# Critical product of a short solder joint

An electron current pushes the atoms of a solder joint toward the anode. If the ends block them, the anode side is compressed, the cathode side is stretched, and the resulting stress gradient pushes back. Whether this back stress can stop the drift depends on the product of current density and joint height, whose critical value is derived below.

## Premises and conventions

The joint is a solder column of height $L$ and uniform cross-section between two copper pillars. The coordinate $x$ runs along the electron flow, from the cathode at $x=0$ to the anode at $x=L$. The symbol $j$ is the magnitude of the current density, $e$ the positive elementary charge, $k_B$ the Boltzmann constant and $T$ the temperature. The hydrostatic stress $\sigma$ is positive in tension.

1. **One dimension, one temperature.** All fields depend on $x$ and the time $t$ alone. The current is uniform and is constant from $t=0$ on. The temperature is uniform, so there is no thermomigration.
2. **One diffusing species.** Solder atoms of volume $\Omega$ move with a constant diffusivity $D$, and their drift velocity is linear in the force. Vacancies are in local equilibrium with the stress. The resistivity $\rho$ is constant.
3. **Electron wind.** The electromigration force points along the electron flow. The effective charge of an atom is written $-Z^*e$, so that $Z^*$ is a positive magnitude.
4. **Elastic confinement.** Adding atoms to a slice of the column changes its stress linearly, with an effective modulus $B$ that describes the solder together with its surroundings. Strains are small and $L$ is treated as fixed.
5. **Blocking ends.** No solder atoms cross into the pillars, and no copper enters or reacts with the solder.
6. **Stress limits.** The stress is confined to $-\sigma_c\le\sigma\le\sigma_t$, with $\sigma_t$ and $\sigma_c$ positive. An end that reaches $\sigma_t$ can give way at that stress, feeding atoms into the column and leaving a depleted layer. An end that reaches $-\sigma_c$ can give way at that stress by extruding atoms sideways. At an end between these limits the atomic flux is zero.
7. **Initial state.** At $t=0$ the stress has a uniform value $\sigma_0$ between the limits.

By premise 6, the largest stress difference the joint can sustain is

$$\Delta\sigma_{\max}=\sigma_t+\sigma_c .$$

## Step 1: The two forces on an atom

Conventional current flows against the electrons, so Ohm's law gives the field $E_x=-\rho j$. By premise 3 the electromigration force is

$$F_{\mathrm{em}}=(-Z^*e)(-\rho j)=Z^*e\rho j .$$

Inserting an atom of volume $\Omega$ at a place where the pressure is $-\sigma$ takes the work $-\Omega\sigma$. The chemical potential is therefore $\mu=\mu_0-\Omega\sigma$, where $\mu_0$ is its stress-free value. Its negative gradient is the force

$$F_\sigma=-\frac{\partial\mu}{\partial x}=\Omega\frac{\partial\sigma}{\partial x}.$$

This force drives atoms toward higher tension. With tension at the cathode and compression at the anode, it opposes the wind.

## Step 2: The atomic flux

The Nernst–Einstein relation gives the drift velocity as $v=(D/k_BT)(F_{\mathrm{em}}+F_\sigma)$. Multiplying by the number density $1/\Omega$ gives the flux of atoms:

$$J=\frac{D}{k_BT}\left(G+\frac{\partial\sigma}{\partial x}\right),\qquad G=\frac{Z^*e\rho j}{\Omega}. \tag{1}$$

The quantity $G$ is the wind force expressed as a stress gradient. The flux vanishes where $\partial\sigma/\partial x=-G$.

## Step 3: How the flux builds up stress

Let $\Delta C$ be the number of atoms gained per unit volume since $t=0$. They bring a volume fraction $\Omega\,\Delta C$ of extra material, which by premise 4 compresses the slice:

$$\sigma-\sigma_0=-B\,\Omega\,\Delta C. \tag{2}$$

Conservation of atoms requires $\partial\Delta C/\partial t=-\partial J/\partial x$. Differentiating (2) with respect to time and inserting (1) gives

$$\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}. \tag{3}$$

The stress thus obeys a diffusion equation. As long as neither end has given way, the boundary conditions are $J=0$, that is $\partial\sigma/\partial x=-G$, at $x=0$ and $x=L$.

## Step 4: The steady state with intact ends

In a steady state, (3) makes $J$ independent of $x$. Since it is zero at the ends, it is zero throughout, and the stress is a straight line of slope $-G$.

The number of atoms in the column has not changed, so by (2) the mean stress is still $\sigma_0$. This fixes the line:

$$\sigma_\infty(x)=\sigma_0+G\left(\frac L2-x\right). \tag{4}$$

The stress difference needed to stop the drift is

$$\sigma_\infty(0)-\sigma_\infty(L)=GL=\frac{Z^*e\rho}{\Omega}\,jL. \tag{5}$$

Current density and height enter through their product, because $j$ sets the required gradient and $L$ is the distance over which it must be maintained.

## Step 5: The approach to the steady state

To compare (4) with the stress limits, we must show that the stress does not overshoot on the way there.

The difference $\sigma-\sigma_\infty$ obeys the diffusion equation in (3) with zero slope at both ends. It is therefore a sum of modes $\cos(n\pi x/L)$, each decaying as $\exp(-n^2t/\tau)$, with

$$\tau=\frac{L^2}{\pi^2\kappa}. \tag{6}$$

Its initial value is $-G(L/2-x)$, which has zero mean. For $n\ge1$, integration by parts gives

$$\frac2L\int_0^L G\left(\frac L2-x\right)\cos\frac{n\pi x}{L}\,dx=\frac{2GL\,[1-(-1)^n]}{n^2\pi^2}.$$

The even modes drop out, leaving

$$\sigma(x,t)=\sigma_\infty(x)-\frac{4GL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1}{n^2}\cos\frac{n\pi x}{L}\;e^{-n^2t/\tau}. \tag{7}$$

At $x=0$ every term of the sum is positive and decreasing, and the sum starts from $\pi^2/8$. The cathode stress therefore rises monotonically from $\sigma_0$ to $\sigma_0+GL/2$. At $x=L$ every cosine equals $-1$, so the anode stress falls monotonically to $\sigma_0-GL/2$.

For the interior, note that by (1) and (3) the flux obeys the same diffusion equation as the stress. It starts at $DG/k_BT$ and is zero at the ends. The maximum principle for the diffusion equation keeps it between these two values, so $-G\le\partial\sigma/\partial x\le0$. The extremes of the stress therefore lie at the ends.

It follows that neither end gives way if $GL/2$ is smaller than both $\sigma_t-\sigma_0$ and $\sigma_c+\sigma_0$. By (5), this condition is

$$jL<(jL)_1=\frac{\Omega\,\Delta\sigma_1}{Z^*e\rho},\qquad \Delta\sigma_1=2\min(\sigma_t-\sigma_0,\ \sigma_c+\sigma_0). \tag{8}$$

The two margins inside the minimum add up to $\Delta\sigma_{\max}$. Hence $\Delta\sigma_1\le\Delta\sigma_{\max}$, with equality when $\sigma_0$ lies midway between the limits.

## Step 6: The critical product

Now allow the ends to give way. A steady state still has a uniform flux and a linear stress profile, and the flux can be examined sign by sign.

A negative flux would need the anode to feed atoms at $\sigma_t$ and the cathode to extrude them at $-\sigma_c$. The stress gradient would then be positive, and (1) would give $J>0$. This case contradicts itself.

A positive flux needs the cathode at $\sigma_t$ and the anode at $-\sigma_c$. The gradient is then $-\Delta\sigma_{\max}/L$, and (1) gives the drift velocity

$$v=\Omega J=\frac{DZ^*e\rho}{k_BT}\left(j-\frac{\Omega\,\Delta\sigma_{\max}}{Z^*e\rho L}\right). \tag{9}$$

This is consistent with $J>0$ when $GL>\Delta\sigma_{\max}$.

Zero flux needs the stress difference $GL$, which the joint can sustain when $GL\le\Delta\sigma_{\max}$. These last two conditions exclude each other and cover all currents. There is therefore **no net drift in the steady state** if

$$\boxed{\,jL<(jL)_c=\frac{\Omega\,\Delta\sigma_{\max}}{Z^*e\rho}\,} \tag{10}$$

Under premises 1 to 7, $(jL)_c$ is the critical product. Above it, solder moves from cathode to anode at the velocity (9). The diffusivity and the modulus set the time $\tau$ but do not appear in (10). With the other parameters fixed, halving the height doubles the critical current density.

## Step 7: Between the two thresholds

For $(jL)_1<jL<(jL)_c$, one end gives way and the drift still stops. Suppose the cathode has the smaller margin, so that $\Delta\sigma_1=2(\sigma_t-\sigma_0)$.

Once the cathode is held at $\sigma_t$, (3) gives $\partial J/\partial x=0$ there, while $J=0$ at the anode. With these boundary conditions the flux stays non-negative and decays to zero. The final profile is $\sigma_t-Gx$, whose anode value lies above $-\sigma_c$ because $GL<\Delta\sigma_{\max}$.

By (2), the atoms fed into the column correspond to a depleted layer of thickness

$$\delta=\int_0^L\Omega\,\Delta C\,dx=\frac1B\int_0^L(\sigma_0-\sigma_t+Gx)\,dx=\frac{L\,(GL-\Delta\sigma_1)}{2B}. \tag{11}$$

If the anode has the smaller margin, the same argument gives the last expression as the extruded volume per unit area. Condition (8) thus keeps both ends intact, and condition (10) keeps the displaced amount finite.

## Numerical illustration: a tin microbump between copper pillars

Take a bump of height 10 µm and diameter 20 µm at 400 K. The tin is represented by a model solder with the assumed parameters below, so the results are those of the model. The copper pillars enter as the blocking ends of premise 5.

| Assumed parameter | Value |
|---|---|
| Atomic volume $\Omega$ | 0.03 nm³ |
| Effective charge number $Z^*$ | 20 |
| Resistivity $\rho$ | 1.5 × 10⁻⁷ ohm m |
| Tensile limit $\sigma_t$ | 15 MPa |
| Compressive limit $\sigma_c$ | 15 MPa |
| Initial stress $\sigma_0$ | 5 MPa |
| Effective modulus $B$ | 20 GPa |
| Diffusivity $D$ | 10⁻¹⁶ m²/s |

The joint sustains $\Delta\sigma_{\max}$ = 30 MPa, and (10) gives the critical product

$(jL)_c$ = **18.7 A/cm**.

For this height the critical current density is 1.87 × 10⁴ A/cm², which corresponds to 58.8 mA through the bump.

The initial tension leaves the cathode with the smaller margin, and $\Delta\sigma_1$ = 20 MPa. By (8), both ends stay intact below $(jL)_1$ = 12.5 A/cm, or 39.2 mA. By (6), the stress builds up with the time constant $\tau$ = 930 s.

Three currents place the bump in the three regimes:

| Current (mA) | $jL$ (A/cm) | $GL$ (MPa) | Final cathode stress (MPa) | Final anode stress (MPa) |
|---|---|---|---|---|
| 25 | 7.96 | 12.7 | 11.4 | -1.4 |
| 50 | 15.9 | 25.5 | 15.0 | -10.5 |
| 80 | 25.5 | 40.8 | 15.0 | -15.0 |

At 25 mA the back stress stops the drift with both ends intact. At 50 mA the cathode gives way, and the drift stops after a layer of thickness $\delta$ = 1.4 nm has been depleted, according to (11). At 80 mA the required stress difference exceeds $\Delta\sigma_{\max}$. The back stress then cancels 74 percent of the wind force, and by (9) the solder keeps drifting toward the anode at 5.9 × 10⁻¹³ m/s.

How far can the stresses at the two ends move apart to balance a growing wind force? Plotted against $jL$ for the model solder, the final cathode and anode stresses spread symmetrically from $\sigma_0$ = 5 MPa until the cathode reaches $\sigma_t$ at $(jL)_1$ = 12.5 A/cm. The anode stress then falls twice as steeply and reaches $-\sigma_c$ at $(jL)_c$ = 18.7 A/cm, beyond which the difference stays at $\Delta\sigma_{\max}$ and can no longer stop the drift.

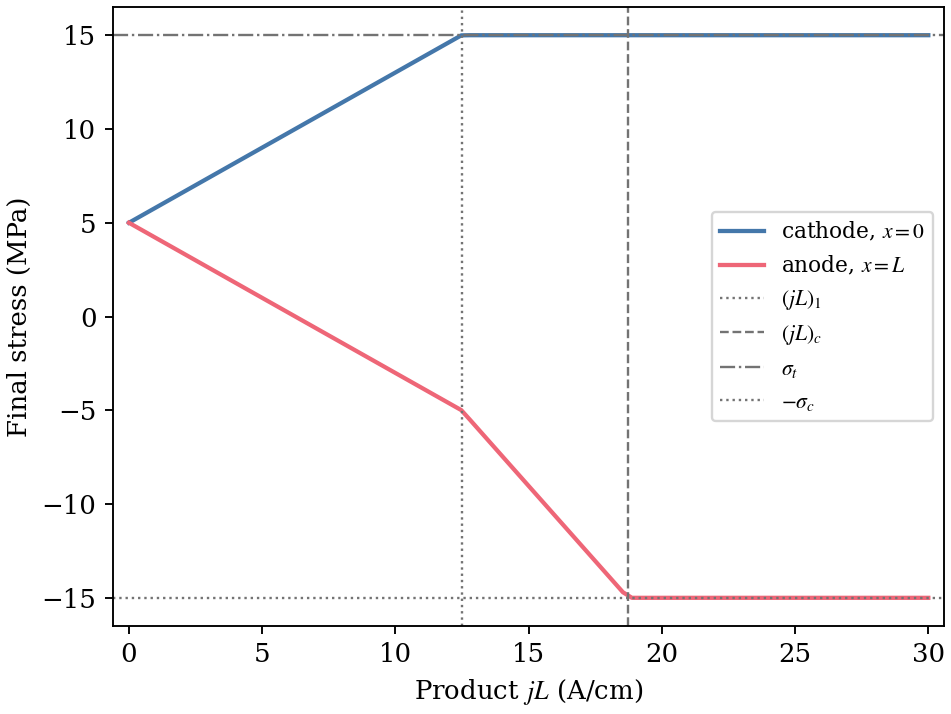

